\section*{Appendix: Response of the printed linewidth to mask-grid rounding}

\subsection*{Reference case}

All lengths are at wafer scale. Optical proximity correction assigns a mask line the edges $x_1<x_2$ and the width $w=x_2-x_1$; each edge is then rounded to the nearest point of a grid of step $g$. The lines form a periodic array whose pitch $p$ is a multiple of $g$, so all lines of one array receive the same edge errors $e_1$ and $e_2$, counted positive toward increasing $x$. Averages refer to an ensemble of arrays in which $x_1$ and $x_2$, modulo $g$, are independent and uniform. The errors are then independent and uniform on $[-g/2,g/2]$, with zero mean and variance $g^2/12$.

The printed linewidth, or critical dimension $C$, is taken to respond linearly:
\begin{equation}
\delta C=M\,\delta w,\qquad \delta w=e_2-e_1 .
\end{equation}
The mask error enhancement factor (MEEF) $M=\partial C/\partial w>0$ is defined at fixed pitch and dose, with all lines changing together, and is taken as common to the ensemble. The variances add to $g^2/6$, and convolution of the two uniform densities gives $\delta w$ the triangular density $(g-|\delta w|)/g^2$ on $[-g,g]$. The rms value $\sigma$ and the bound $B$ of $\delta C$ are therefore
\begin{equation}
\sigma=\frac{Mg}{\sqrt6},\qquad B=Mg .
\label{eq:snap}
\end{equation}
For ArF immersion dense lines with $g=0.25$ nm and $M_0=3$, these are $\sigma_0=0.306$ nm and $B_0=0.750$ nm.

To relate $M$ to pitch, take a scalar model of opaque lines on a thin mask, with assumed wavelength $\lambda=193$ nm, numerical aperture $\mathrm{NA}=1.35$ and reference pitch $p_0=80$ nm. A plane wave is tilted to place order $m$ at pupil coordinate $(m-1/2)\lambda/p$. The pupil selects orders 0 and 1 if $\lambda/2p<\mathrm{NA}<3\lambda/2p$, which holds for both pitches used here. With $x$ measured from the line centre, the image convolved with a Gaussian blur of standard deviation $s$ is
\begin{equation}
I(x)=a_0^2+a_1^2-2a_0a_1V\cos\frac{2\pi x}{p},
\label{eq:image}
\end{equation}
where $a_0=1-w/p$, $a_1=\sin(\pi w/p)/\pi$ and $V=\exp[-2(\pi s/p)^2]$. The line prints where $I<I_t=1/4+1/\pi^2$, so that $w=p/2$ gives $C=p/2$. We evaluate $M$ at this point. At the edge $x=p/4$, $\partial I/\partial w=-1/p$ and $\partial I/\partial x=(2/p)\,V$, whence
\begin{equation}
M=-2\,\frac{\partial I/\partial w}{\partial I/\partial x}=\exp\left[2\left(\frac{\pi s}{p}\right)^2\right].
\label{eq:meef}
\end{equation}
The value $M_0$ fixes the model's blur at $s=18.9$ nm. Solving $I(C/2)=I_t$ at $w=p_0/2\pm g$ gives $\delta C=+0.755$ nm and $-0.745$ nm, within one percent of the linear values $\pm B_0$.

\subsection*{Question}

How do $\sigma$ and $B$ respond to each of the following changes, made separately? What fraction $P$ of the arrays exceeds a tolerance $|\delta C|=T=0.5$ nm?
\begin{itemize}
\item[(a)] The grid step is doubled.
\item[(b)] The pitch shrinks to $p_1=76$ nm at fixed blur, with the tilt readjusted.
\item[(c)] Each line is centred on a grid point before rounding, $x_2$ remaining uniform modulo $g$.
\item[(d)] The width is rounded instead of the edges, and the line is then shifted to the nearest position with both edges on the grid.
\end{itemize}

\subsection*{Prediction by reasoning}

(a) The step $g$ sets the scale of the rounding errors and does not enter $M$. Both $\sigma$ and $B$ double.

(b) A fixed blur removes more modulation from a finer pattern, so $M$ rises. Equation~\eqref{eq:meef} gives $d\ln M/d\ln p=-2\ln M$. To first order, the pitch reduction of 5.0\% raises $\sigma$ and $B$ by 11.0\%.

(c) The edges become mirror images, $e_1=-e_2$, and their errors add linearly instead of in quadrature. Thus $\sigma$ grows by $\sqrt2$. The largest width error is still $g$, so $B$ is unchanged.

(d) One rounding replaces two. The variance and the bound are halved, and $\sigma$ falls by a factor $\sqrt2$.

\subsection*{Calculation}

Cases (a) and (b) follow from Eq.~\eqref{eq:snap}, the latter with the model's value $M=M_0^{(p_0/p_1)^2}=3.38$. In case (c), $\delta w$ is twice $e_2$ and thus uniform on $[-g,g]$. In case (d), $w$ is uniform modulo $g$, so $\delta w$ is uniform on $[-g/2,g/2]$. Hence
\begin{equation}
\sigma_c=\frac{Mg}{\sqrt3},\quad B_c=Mg;\qquad
\sigma_d=\frac{Mg}{\sqrt{12}},\quad B_d=\frac{Mg}{2}.
\end{equation}
Integrating both tails of each density gives, for $T<B$,
\begin{equation}
P=\begin{cases}(1-T/B)^2 & \text{triangular density},\\ 1-T/B & \text{uniform density},\end{cases}
\end{equation}
while $P=0$ for $T\ge B$.

Compared with the reference case ($g=0.25$ nm, $M_0=3$), changes (a) to (c) put more arrays out of tolerance at every $T$ below $B_0$, and only (d) puts fewer, as the plot of $P$ against $T$ shows. The triangular densities give parabolas and the uniform densities straight lines, each reaching zero at its own bound, so case (c) lies above the reference although both end at 0.750 nm. At the marked tolerance $T=0.5$ nm, only case (d), with $B_d=0.375$ nm, has already reached zero.

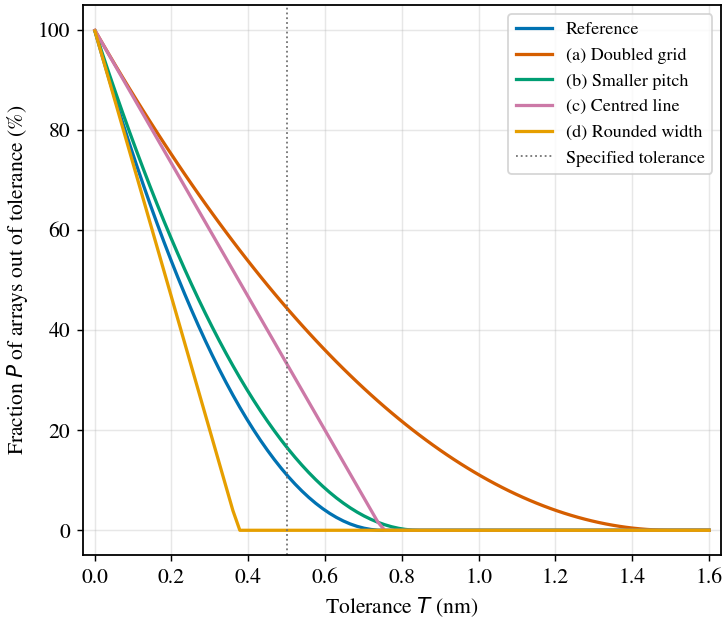

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $\sigma$ (nm) & $\sigma/\sigma_0$ & $B$ (nm) & $P$ (\%)\\
\hline
Reference & 0.306 & 1 & 0.750 & 11.1\\
(a) Doubled grid & 0.612 & 2 & 1.50 & 44.4\\
(b) Smaller pitch & 0.345 & 1.13 & 0.845 & 16.6\\
(c) Centred line & 0.433 & 1.41 & 0.750 & 33.3\\
(d) Rounded width & 0.217 & 0.707 & 0.375 & 0\\
\hline
\end{tabular}
\end{center}

The model's increase in case (b), 12.6\%, has the predicted sign and exceeds the first-order estimate. Case (c) triples $P$ at an unchanged bound, because the uniform density puts more weight near the extremes. Case (d) keeps every array within tolerance at the expense of placement: the error of the mask line's centre, $(e_1+e_2)/2$ in the reference case, becomes uniform on $[-g/2,g/2]$, and its rms value rises from $g/\sqrt{24}=0.0510$ nm to $g/\sqrt{12}=0.0722$ nm.